\section*{Which ellipse was this collector graded for?}

\textbf{Lecturer.} A small laboratory collector images a Li plasma from one focus of an ellipsoid of revolution onto the other at $\lambda=13.5$ nm. Its multilayer period $d$ varies along the surface. From readings of $d$ at known distances $r$ from the source focus, we want the semi-axis $a$ along the focal axis and the semi-axis $b<a$ across it.

\textbf{Student.} A list of layer thicknesses contains no lengths in millimetres. How can it tell me the size of a mirror?

\textbf{Lecturer.} Through the angle of incidence, which changes with $r$ in a way that depends on $a$ and $b$. Let $c=\sqrt{a^2-b^2}$ be half the focal separation. A surface point at distance $r$ from the source is at $2a-r$ from the image. By the reflection property of the ellipse, the normal bisects the angle between the two rays, so that angle is $2\theta$, with $\theta$ measured from the normal. The law of cosines gives
\begin{equation}
4c^2=r^2+(2a-r)^2-2r(2a-r)\cos 2\theta .
\end{equation}
Since $r^2+(2a-r)^2=4a^2-2r(2a-r)$, this becomes
\begin{equation}
4b^2=2r(2a-r)(1+\cos 2\theta)=4r(2a-r)\cos^2\theta ,
\end{equation}
and therefore
\begin{equation}
\cos\theta=\frac{b}{\sqrt{r(2a-r)}} .
\end{equation}

\textbf{Student.} And the period?

\textbf{Lecturer.} We take the stack as locally plane and parallel, and leave refraction out of the grading rule. Reflections from successive periods then add in phase in order $m$ when $2d\cos\theta=m\lambda$. Hence
\begin{equation}
d(r)=\frac{m\lambda\sqrt{r(2a-r)}}{2b}. \label{eq:grading}
\end{equation}
At the vertex near the source, $r=a-c$ and $r(2a-r)=(a-c)(a+c)=b^2$. The period there is $m\lambda/2$, as normal incidence requires.

\subsection*{The readings}

\textbf{Lecturer.} Here are six readings, made for this exercise and rounded as data are. The coating is taken to follow (\ref{eq:grading}). The errors of $d$ are independent, with zero mean and standard deviation $\sigma_d=0.01$ nm. For now the distances carry no error. The last column is explained below.

\begin{center}
\begin{tabular}{ccc}
$r$ (mm) & $d$ (nm) & $q$ (m$^{-1}$)\\ \hline
30 & 7.31 & 39.09\\
45 & 8.67 & 36.66\\
60 & 9.70 & 34.42\\
80 & 10.68 & 31.29\\
100 & 11.31 & 28.07\\
120 & 11.70 & 25.04
\end{tabular}
\end{center}

\textbf{Student.} The period hardly depends on position near $r=a$. Why not take all the readings there, where I needn't know $r$ well?

\textbf{Lecturer.} Put $r=a$ into (\ref{eq:grading}): $d=m\lambda a/(2b)$. Readings at that place fix the ratio $a/b$ and leave the size open. We need the variation with $r$. Start with $m=1$, square (\ref{eq:grading}) and divide by $r$:
\begin{equation}
q\equiv\frac{4d^2}{\lambda^2 r}=A-Br,\qquad A=\frac{2a}{b^2},\qquad B=\frac{1}{b^2}. \label{eq:line}
\end{equation}
The unknown ellipse has become a straight line. Its coefficients return the axes:
\begin{equation}
a=\frac{A}{2B},\qquad b=\frac{1}{\sqrt B}. \label{eq:axes}
\end{equation}

\subsection*{Fitting the line}

\textbf{Student.} Then I fit a line with equal weights and I'm done.

\textbf{Lecturer.} Equal errors in $d$ are unequal errors in $q$. To first order, $\delta q=8d\,\delta d/(\lambda^2r)$, so the weight of reading $i$ is
\begin{equation}
w_i=\frac{1}{\sigma_{q,i}^2}=\left(\frac{\lambda^2r_i}{8d_i\sigma_d}\right)^2 .
\end{equation}
Minimise $\sum_i w_i(q_i-A+Br_i)^2$, and define
\begin{equation}
S_k=\sum_i w_ir_i^k,\qquad T_k=\sum_i w_ir_i^kq_i,\qquad D=S_0S_2-S_1^2 .
\end{equation}
Setting the two derivatives to zero gives $AS_0-BS_1=T_0$ and $AS_1-BS_2=T_1$, with the solution
\begin{equation}
A=\frac{S_2T_0-S_1T_1}{D},\qquad B=\frac{S_1T_0-S_0T_1}{D}. \label{eq:fit}
\end{equation}
The table yields $A=43.74$ m$^{-1}$ and $B=156.1$ m$^{-2}$. From (\ref{eq:axes}),
\begin{equation}
a=140.13\ \mathrm{mm},\qquad b=80.04\ \mathrm{mm}.
\end{equation}

\textbf{Student.} You assumed first order. A second-order coating might give the same periods on a different ellipse.

\textbf{Lecturer.} Try it. For general $m$, the left side of (\ref{eq:line}) acquires a factor $1/m^2$. Both $A$ and $B$ are divided by $m^2$, so $a$ stays and $b$ is multiplied by $m$. With $m=2$ the fit would return $b=160.1$ mm, which is larger than $a$. That contradicts $b<a$, and higher orders make $b$ larger still. The fitted values thus select $m=1$.

\textbf{Student.} Does the line pass close enough to the points?

\textbf{Lecturer.} The minimised weighted sum is 3.0. For a correct line and correct variances its expected value is the number of readings minus the number of fitted coefficients, here 4. The sum lies below that, so it gives no reason to enlarge $\sigma_d$.

\subsection*{From reading errors to axis errors}

\textbf{Student.} You print $a$ to a hundredth of a millimetre. I don't believe that digit.

\textbf{Lecturer.} Then let us find out which digits survive. The fit is linear in the $q_i$ at fixed weights, and the variances of the $q_i$ are $1/w_i$. It follows that
\begin{equation}
\mathrm{var}\,A=\frac{S_2}{D},\qquad \mathrm{var}\,B=\frac{S_0}{D},\qquad \mathrm{cov}(A,B)=\frac{S_1}{D}.
\end{equation}
Differentiating (\ref{eq:axes}) gives
\begin{equation}
\delta a=\frac{b^2}{2}\,\delta A-ab^2\,\delta B,\qquad \delta b=-\frac{b^3}{2}\,\delta B. \label{eq:diff}
\end{equation}
Squaring, multiplying and averaging, we obtain
\begin{align}
\sigma_a^2&=\frac{b^4}{4D}\left(4a^2S_0-4aS_1+S_2\right),\\
\sigma_b^2&=\frac{b^6S_0}{4D},\\
C\equiv\mathrm{cov}(a,b)&=\frac{b^5}{4D}\left(2aS_0-S_1\right).
\end{align}
The numbers are $\sigma_a=0.53$ mm and $\sigma_b=0.22$ mm, with correlation coefficient $C/(\sigma_a\sigma_b)=0.989$.

\textbf{Student.} So the mirror is known to about that accuracy everywhere, and the correlation is a detail?

\textbf{Lecturer.} Test that on the distance $v=a-c$ from the source to the nearer vertex. From $c^2=a^2-b^2$ we have $\delta c=(a\,\delta a-b\,\delta b)/c$, and so
\begin{equation}
\delta v=\frac{b\,\delta b-v\,\delta a}{c},\qquad
\sigma_v^2=\frac{b^2\sigma_b^2+v^2\sigma_a^2-2bvC}{c^2}. \label{eq:vertex}
\end{equation}
The result is $v=25.11$ mm with $\sigma_v=0.043$ mm, a smaller error than that of either axis. Because $C$ is positive, the last term subtracts.

\textbf{Student.} That is algebra. What in the readings pins the vertex down?

\textbf{Lecturer.} The vertex is where the fitted curve reaches $d=\lambda/2$. The slope there follows from (\ref{eq:grading}) with $r=v$ and $a-v=c$:
\begin{equation}
\left.\frac{\mathrm{d}d}{\mathrm{d}r}\right|_{r=v}=\frac{\lambda c}{2b^2}=0.121\ \mathrm{nm/mm}.
\end{equation}
An error of the fitted period at the vertex, divided by this slope, is the size of the error in $v$.

The distance $r$ from the source focus is varied in the figure, which shows the six readings and the period from (\ref{eq:grading}) for $m=1$, with $\lambda=13.5$ nm and the fitted axes $a=140.1$ mm and $b=80.0$ mm held fixed. Followed a short way below the first reading, the curve crosses $\lambda/2$ steeply at $r=v$, whereas it flattens towards $r=a$. The part to the left of $v$ only continues the formula, since the mirror has no points there.

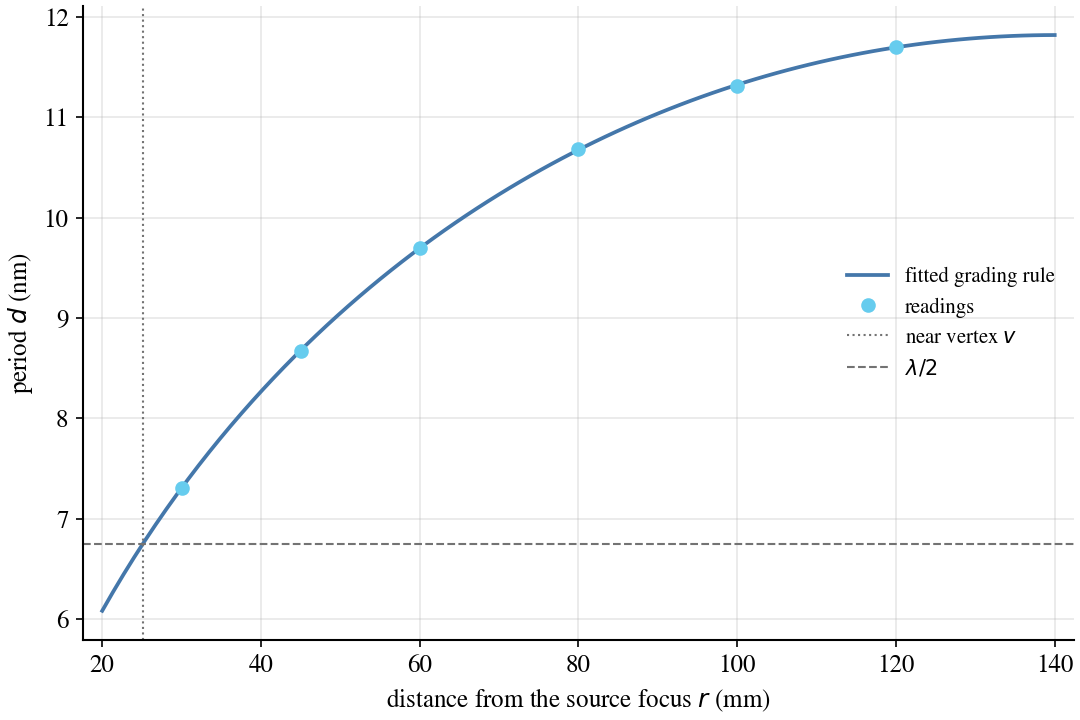

\textbf{Student.} And the distance to the image focus?

\textbf{Lecturer.} The focal separation is $2c=230.0$ mm, with
\begin{equation}
\sigma_{2c}=\frac{2}{c}\sqrt{a^2\sigma_a^2+b^2\sigma_b^2-2abC}=0.99\ \mathrm{mm}.
\end{equation}
The same six readings place the near vertex more closely than the far focus.

\subsection*{Errors shared by all readings}

\textbf{Student.} Independent errors are the friendly kind. Suppose the instrument that reads $d$ is miscalibrated.

\textbf{Lecturer.} Let every reading be multiplied by $1+\varepsilon$. All $q_i$ gain the factor $(1+\varepsilon)^2$, and all weights change by one common factor, which cancels in (\ref{eq:fit}). Then $A$ and $B$ both gain $(1+\varepsilon)^2$, with the consequence
\begin{equation}
a\to a,\qquad b\to\frac{b}{1+\varepsilon}.
\end{equation}
The long semi-axis is immune to the calibration. The vertex isn't: with $\delta a=0$ and $\delta b=-b\varepsilon$, (\ref{eq:vertex}) gives $\delta v=-b^2\varepsilon/c$. For an assumed $\varepsilon=0.1\%$ the shift is $-0.056$ mm, larger in size than $\sigma_v$. Averaging more readings wouldn't reduce it.

\textbf{Student.} What about the wavelength?

\textbf{Lecturer.} Only $d/\lambda$ enters $q$. If the value used for $\lambda$ is too large by a factor $1+\eta$, then $b$ comes out too large by that factor, and $a$ is again unchanged.

\textbf{Student.} Now the assumption I like least. The plasma sits where it sits, and you measured $r$ from where you thought the focus was.

\textbf{Lecturer.} Model this as a common offset: each reported $r_i$ exceeds the true distance by $\delta$, while the coating was graded for the true distances. Expanding the product at the true distance,
\begin{equation}
(r_i-\delta)(2a-r_i+\delta)=r_i(2a-r_i)-2\delta(a-r_i)+O(\delta^2).
\end{equation}
Dividing by $b^2r_i$ shows that $q_i$ is displaced from the line by
\begin{equation}
u_i=-\frac{2\delta}{b^2}\left(\frac{a}{r_i}-1\right).
\end{equation}
Readings that would otherwise lie on the line have no residuals, so changes of the weights act in second order. The fit responds linearly to the displacements. With $U_k=\sum_iw_ir_i^ku_i$,
\begin{equation}
\delta A=\frac{S_2U_0-S_1U_1}{D},\qquad
\delta B=\frac{S_1U_0-S_0U_1}{D},
\end{equation}
and (\ref{eq:diff}) converts these into axis errors. For an assumed offset $\delta=0.1$ mm,
\begin{equation}
\delta a=0.46\ \mathrm{mm},\qquad \delta b=0.23\ \mathrm{mm}.
\end{equation}

\textbf{Student.} Both are larger than the offset I put in!

\textbf{Lecturer.} Yes. The displacement $u_i$ contains $a/r_i$, so it is greatest in size at the smallest distance and tilts the line. The tilt changes $B$, and through $B$ both axes.

\textbf{Student.} Then what may I write down at the end?

\textbf{Lecturer.} For independent period errors alone, under the refraction-free rule,
\begin{equation}
a=(140.1\pm0.5)\ \mathrm{mm},\qquad
b=(80.0\pm0.2)\ \mathrm{mm}.
\end{equation}
Write the correlation coefficient beside them, since without it the error of $v$ can't be recovered. State the calibration and offset responses separately: they shift all readings together, and $\sigma_d$ doesn't contain them.

\textbf{Student.} One forward check before I go. At $r=60$ mm, (\ref{eq:grading}) with these unrounded axes gives $d=9.695$ nm, and the table says 9.70 nm.

\textbf{Lecturer.} The difference is smaller than $\sigma_d$, and you have gone from the ellipse back to the coating.